# The Yang–Sasaki bound on the largest geminal occupation

## 1. Premises and conventions

- The one-particle space has $M$ orthonormal spin orbitals, $M$ even. The operators $a_i^\dagger, a_i$ obey $\{a_i,a_j^\dagger\}=\delta_{ij}$ and $\{a_i,a_j\}=0$.
- The state has exactly $N$ fermions, $N$ even, $2\le N\le M$. Write $P=M/2$ and $n=N/2$, so that $1\le n\le P$.
- The two-particle reduced density matrix carries ordered pairs as indices:

$$\Gamma_{ij,kl}=\langle a_i^\dagger a_j^\dagger a_l a_k\rangle,\qquad i<j,\quad k<l .$$

Its diagonal elements are $\langle \hat n_i\hat n_j\rangle$. Since $\hat n_i^2=\hat n_i$,

$$\operatorname{Tr}\Gamma=\sum_{i<j}\langle\hat n_i\hat n_j\rangle=\tfrac12\langle\hat N^2-\hat N\rangle=\tfrac12N(N-1).$$

This trace fixes the normalisation of every eigenvalue below.

**Claim.** The largest eigenvalue $\lambda$ of $\Gamma$ satisfies

$$\lambda\le\Lambda,\qquad \Lambda=\frac{N(M-N+2)}{2M}=\frac{n(P-n+1)}{P},$$

and the equal-amplitude pair state of section 5 reaches $\Lambda$.

The two forms of $\Lambda$ agree: with $N=2n$ and $M=2P$, the first is $2n(2P-2n+2)/(4P)$.

## 2. The eigenvalue as the norm of a pair-removed state

A geminal is a normalised two-fermion function. Let its coefficients be $g_{ij}=-g_{ji}$ with $\sum_{i<j}|g_{ij}|^2=1$, and let

$$G^\dagger=\sum_{i<j}g_{ij}a_i^\dagger a_j^\dagger,\qquad G=\sum_{k<l}g_{kl}^*a_la_k .$$

Then

$$\langle G^\dagger G\rangle=\sum_{i<j}\sum_{k<l}g_{ij}\,\Gamma_{ij,kl}\,g_{kl}^* .$$

This is the quadratic form of the Hermitian matrix $\Gamma$ in the unit vector $v_{ij}=g_{ij}^*$. By the Rayleigh–Ritz principle,

$$\lambda=\max_g\langle G^\dagger G\rangle .$$

For a pure state $|\psi\rangle$ the expectation value is $\|G\psi\|^2$. It therefore suffices to bound $\|G\psi\|^2$ for every unit geminal and every normalised $N$-fermion state. A mixed state follows at once: its $\langle G^\dagger G\rangle$ is a weighted mean of pure-state values, and a mean of numbers not above $\Lambda$ is not above $\Lambda$.

## 3. Paired orbitals for a given geminal

The Youla normal form applies to any complex antisymmetric matrix $g$ of even dimension $M$. It supplies a unitary $W$ with $g=WZW^{T}$, where $Z$ consists of $P$ diagonal blocks

$$\begin{pmatrix}0&g_k\\-g_k&0\end{pmatrix},\qquad g_k\ge0,\quad k=1,\dots,P .$$

Some $g_k$ may vanish. Define $f_p^\dagger=\sum_iW_{ip}a_i^\dagger$. Unitarity of $W$ preserves the anticommutation relations. Label the two orbitals of block $k$ by $k$ and $\bar k$, and call the block a level. Then

$$G^\dagger=\tfrac12\sum_{ij}g_{ij}a_i^\dagger a_j^\dagger=\tfrac12\sum_{pq}Z_{pq}f_p^\dagger f_q^\dagger=\sum_{k=1}^{P}g_kc_k^\dagger,\qquad c_k^\dagger=f_k^\dagger f_{\bar k}^\dagger .$$

The norm becomes

$$\sum_{i<j}|g_{ij}|^2=\tfrac12\operatorname{Tr}g^\dagger g=\sum_kg_k^2=1 .$$

**Configurations.** Let $A$ be a set of $N$ occupied orbitals. Define $|A\rangle$ by creation operators in ascending order of levels, $k$ before $\bar k$ within a level. Expand $|\psi\rangle=\sum_A\psi(A)|A\rangle$ with $\sum_A|\psi(A)|^2=1$. Singly occupied levels are allowed.

For each configuration define

- $D(A)$: the set of doubly occupied levels, with $d_A$ members;
- $E(A)$: the set of empty levels.

**Sign of pair removal.** The operator $c_k=f_{\bar k}f_k$ is a product of two fermion operators, so it commutes with the creation operators of every other level. Also $f_{\bar k}f_kf_k^\dagger f_{\bar k}^\dagger|0\rangle=|0\rangle$. Hence

$$c_k|A\rangle=\begin{cases}|A-k\rangle,&k\in D(A),\\0,&\text{otherwise,}\end{cases}$$

where $A-k$ means $A$ without both orbitals of level $k$. No minus sign occurs. Likewise $B+k$ denotes $B$ with both orbitals of an empty level $k$ added.

The amplitude of $G\psi$ on a configuration $B$ of $N-2$ fermions is therefore

$$(G\psi)(B)=\sum_{k\in E(B)}g_k\,\psi(B+k),$$

and

$$\|G\psi\|^2=\sum_B\Big|\sum_{k\in E(B)}g_k\psi(B+k)\Big|^2 .$$

**Change of summation.** The map $(B,k)\mapsto(A,k)$ with $A=B+k$ is a bijection between pairs with $k\in E(B)$ and pairs with $k\in D(A)$. For any function $F$,

$$\sum_B\sum_{k\in E(B)}F(B,k)=\sum_A\sum_{k\in D(A)}F(A-k,k).$$

## 4. Two Cauchy–Schwarz estimates

The same inner sum is estimated twice, with the factor $g_k$ placed differently. Let

$$X_A=\sum_{k\in D(A)}g_k^2,\qquad x=\sum_A|\psi(A)|^2X_A .$$

Since $\sum_kg_k^2=1$, one has $0\le X_A\le1$ and $0\le x\le1$.

### First estimate: keep $g_k$ with $\psi$

Apply Cauchy–Schwarz to the vectors $(1)_k$ and $(g_k\psi(B+k))_k$:

$$\Big|\sum_{k\in E(B)}g_k\psi(B+k)\Big|^2\le|E(B)|\sum_{k\in E(B)}g_k^2|\psi(B+k)|^2 .$$

The configuration $B$ holds $2n-2$ fermions, and a level holds at most two. At least $n-1$ levels are therefore not empty, so $|E(B)|\le P-n+1$. Summing over $B$ and changing the summation gives

$$\|G\psi\|^2\le(P-n+1)\sum_A|\psi(A)|^2\sum_{k\in D(A)}g_k^2=(P-n+1)\,x. \tag{I}$$

### Second estimate: separate $g_k$ from $\psi$

Apply Cauchy–Schwarz to the vectors $(g_k)_k$ and $(\psi(B+k))_k$:

$$\Big|\sum_{k\in E(B)}g_k\psi(B+k)\Big|^2\le\Big(\sum_{j\in E(B)}g_j^2\Big)\Big(\sum_{k\in E(B)}|\psi(B+k)|^2\Big).$$

Sum over $B$ and change the summation:

$$\|G\psi\|^2\le\sum_A|\psi(A)|^2\sum_{k\in D(A)}\ \sum_{j\in E(A-k)}g_j^2 .$$

The levels empty in $A-k$ are those empty in $A$, together with $k$. They exclude all members of $D(A)$ other than $k$. Normalisation of the geminal then gives

$$\sum_{j\in E(A-k)}g_j^2\le1-X_A+g_k^2 .$$

Sum this over the $d_A$ levels $k\in D(A)$:

$$\sum_{k\in D(A)}\ \sum_{j\in E(A-k)}g_j^2\le d_A(1-X_A)+X_A .$$

There are $2n$ fermions, so $d_A\le n$. Because $1-X_A\ge0$, replacing $d_A$ by $n$ cannot lower the right side:

$$d_A(1-X_A)+X_A\le n-(n-1)X_A .$$

Averaging with weights $|\psi(A)|^2$ yields

$$\|G\psi\|^2\le n-(n-1)\,x. \tag{II}$$

### Elimination of $x$

Estimate (I) rises with $x$, and estimate (II) does not. Multiply (I) by $n-1\ge0$, multiply (II) by $P-n+1>0$, and add. The terms in $x$ cancel:

$$\big[(n-1)+(P-n+1)\big]\|G\psi\|^2\le n(P-n+1).$$

The bracket equals $P$. Hence

$$\|G\psi\|^2\le\frac{n(P-n+1)}{P}=\Lambda .$$

The geminal and the state were arbitrary, so $\lambda\le\Lambda$. This proves the upper bound, including states with singly occupied levels.

## 5. The equal-amplitude pair state reaches the bound

Choose any division of the $M$ orbitals into $P$ levels $(k,\bar k)$, and let $C^\dagger=\sum_{k=1}^{P}c_k^\dagger$. Since $(c_k^\dagger)^2=0$ and the $c_k^\dagger$ commute, $(C^\dagger)^n|0\rangle$ contains each choice of $n$ doubly occupied levels with the same coefficient $n!$. After normalisation,

$$|\Phi\rangle=\binom Pn^{-1/2}\sum_{|S|=n}|S\rangle ,$$

where $S$ runs over sets of $n$ doubly occupied levels.

Take the unit geminal $g_k=P^{-1/2}$, for which $G=C/\sqrt P$. A configuration $B$ of $n-1$ pairs has $P-n+1$ empty levels, so

$$(G\Phi)(B)=\frac{P-n+1}{\sqrt P}\binom Pn^{-1/2}.$$

There are $\binom P{n-1}$ such configurations. Therefore

$$\|G\Phi\|^2=\frac{(P-n+1)^2}{P}\,\frac{\binom P{n-1}}{\binom Pn}=\frac{(P-n+1)^2}{P}\,\frac{n}{P-n+1}=\Lambda .$$

The largest eigenvalue of $\Gamma_\Phi$ is at least this value by section 2 and at most this value by section 4. It equals $\Lambda$.

### The rest of the spectrum

For $P\ge2$ the whole matrix $\Gamma_\Phi$ can be diagonalised.

**Paired indices.** A diagonal element is the probability that level $k$ is filled, $\langle c_k^\dagger c_k\rangle=n/P$. For $k\ne l$, the element $\langle c_k^\dagger c_l\rangle$ counts configurations with $l$ filled and $k$ empty:

$$\langle c_k^\dagger c_l\rangle=\frac{\binom{P-2}{n-1}}{\binom Pn}=\frac{n(P-n)}{P(P-1)} .$$

The vector with equal components has eigenvalue

$$\frac nP+(P-1)\frac{n(P-n)}{P(P-1)}=\Lambda .$$

Each of the $P-1$ orthogonal vectors has eigenvalue

$$\mu=\frac nP-\frac{n(P-n)}{P(P-1)}=\frac{n(n-1)}{P(P-1)} .$$

**Unpaired indices.** Removing two fermions from different levels leaves two singly occupied levels. Overlap with the same kind of removal requires the same two orbitals, and overlap with removal of a pair from one level vanishes. This part of $\Gamma_\Phi$ is diagonal. Its elements are the probability that two given levels are both filled, which is again $\mu$. There are $4\binom P2=2P(P-1)$ of them.

The trace confirms the count:

$$\Lambda+\big[(P-1)+2P(P-1)\big]\mu=\frac nP\big[P-n+1+(2P+1)(n-1)\big]=n(2n-1)=\tfrac12N(N-1).$$

## 6. Large basis and comparison with a determinant

Write the bound as

$$\Lambda=n-\frac{n(n-1)}P .$$

At fixed $N$ it does not fall as $M$ grows, and

$$\lim_{M\to\infty}\Lambda=n=\frac N2 .$$

For a determinant, use an orbital basis that contains its $N$ occupied orbitals. A change of orbital basis acts on $\Gamma$ as a unitary transformation and leaves its eigenvalues unchanged. In the chosen basis $\Gamma$ is diagonal, with element 1 for each pair of occupied orbitals and 0 otherwise. Its largest eigenvalue is 1. The difference from the bound is

$$\Lambda-1=\frac{(n-1)(P-n)}P .$$

It vanishes for $N=2$ and for $N=M$, and it is positive for $2<N<M$.

At fixed filling $\nu=n/P$ the bound is $\Lambda=(1-\nu)n+\nu$. For $\nu<1$ it grows linearly with the number of pairs.

The bound forms an arch that peaks near half filling, rises higher for a larger basis, and comes down to the determinant's value 1 when all orbitals are filled. The curves show $\Lambda$ against $\nu=N/M$ at fixed $M=$ 20, 40 and 80; they are drawn continuously, although only even $N$ occur.

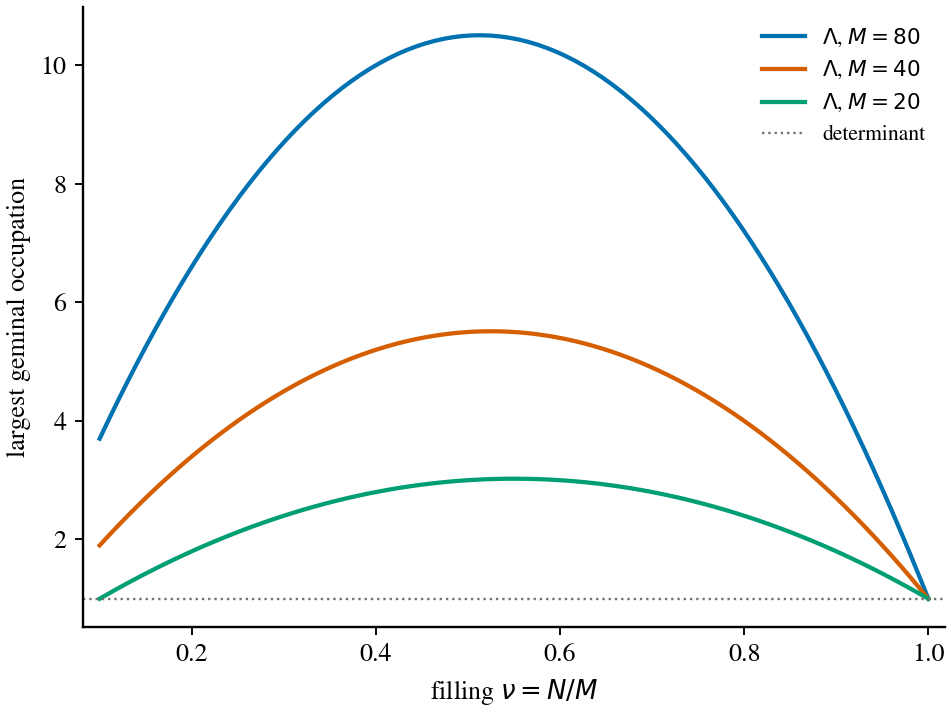

## 7. Strong-coupling limit of a pairing model

Take a grain model with $P=2n$ equally spaced, twofold degenerate levels and $N=2n$ electrons. Let $\delta>0$ be the spacing and $J>0$ the pairing strength:

$$H=T-J\,C^\dagger C,\qquad T=\sum_{k=1}^{2n}\varepsilon_k(\hat n_k+\hat n_{\bar k}),\qquad \varepsilon_k=\big(k-n-\tfrac12\big)\delta .$$

Energies are measured from the midpoint of the levels. Strong coupling means $\delta/J\to0$ at fixed $n$.

Let $|0_J\rangle$ be a ground state of $H$ with $N$ electrons, and $\lambda_J$ the largest eigenvalue of its $\Gamma$. The variational principle with $|\Phi\rangle$ as trial state gives

$$\langle T\rangle_J-J\langle C^\dagger C\rangle_J\le\langle T\rangle_\Phi-JP\Lambda .$$

Two values of $T$ are needed.

- In $|\Phi\rangle$ each orbital has occupation $n/P=\frac12$, so $\langle T\rangle_\Phi=\sum_k\varepsilon_k=0$.
- In any state $\langle T\rangle$ is at least the energy of the filled lower half:

$$\langle T\rangle_J\ge-2\delta\sum_{j=1}^{n}\big(j-\tfrac12\big)=-n^2\delta .$$

Consequently

$$\langle C^\dagger C\rangle_J\ge P\Lambda-\frac{n^2\delta}{J} .$$

Since $C/\sqrt P$ removes a normalised geminal, $\lambda_J\ge\langle C^\dagger C\rangle_J/P$. With $P=2n$ and $\Lambda=(n+1)/2$, the bound of section 4 completes a two-sided estimate:

$$\Lambda-\frac{n\delta}{2J}\le\lambda_J\le\Lambda .$$

The relative distance from the bound obeys

$$\frac{\Lambda-\lambda_J}{\Lambda}\le\frac{n}{n+1}\,\frac{\delta}{J}<\frac{\delta}{J} .$$

It vanishes in the strong-coupling limit, where the largest geminal occupation tends to $\Lambda$.

## 8. Numerical illustration: an Al pairing window and a strong-coupling model

The pairing window is set by the Debye temperature of Al, $\theta_D=$ 428 K (compiled value, Wikipedia, temperature not stated). The model includes the levels with $|\varepsilon_k|\le k_B\theta_D$, where $k_B\theta_D=$ 36.9 meV. The level spacing is an assumed $\delta=$ 0.5 meV.

The outermost included level lies at $(n-\frac12)\delta$. The number of levels on each side of the midpoint is therefore

$$n=\left\lfloor\frac{k_B\theta_D}{\delta}+\frac12\right\rfloor .$$

This gives $n=$ 74 pairs, hence $N=$ 148 electrons in $M=$ 296 spin orbitals. The bound is

$$\Lambda=\frac{N(M-N+2)}{2M}=\frac{n+1}{2},$$

with the value 37.50. By section 4 it holds for every state of these electrons in these orbitals, whatever the pairing strength. A determinant of the same electrons has largest geminal occupation 1.

The two-sided estimate of section 7 is evaluated for an abstract strong-coupling model with the same $n$ and an assumed ratio $\delta/J=$ 0.01. It places the ground-state value $\lambda_J$ of that model between 37.13 and 37.50. This range follows from the assumed ratio and is not a result for an Al grain.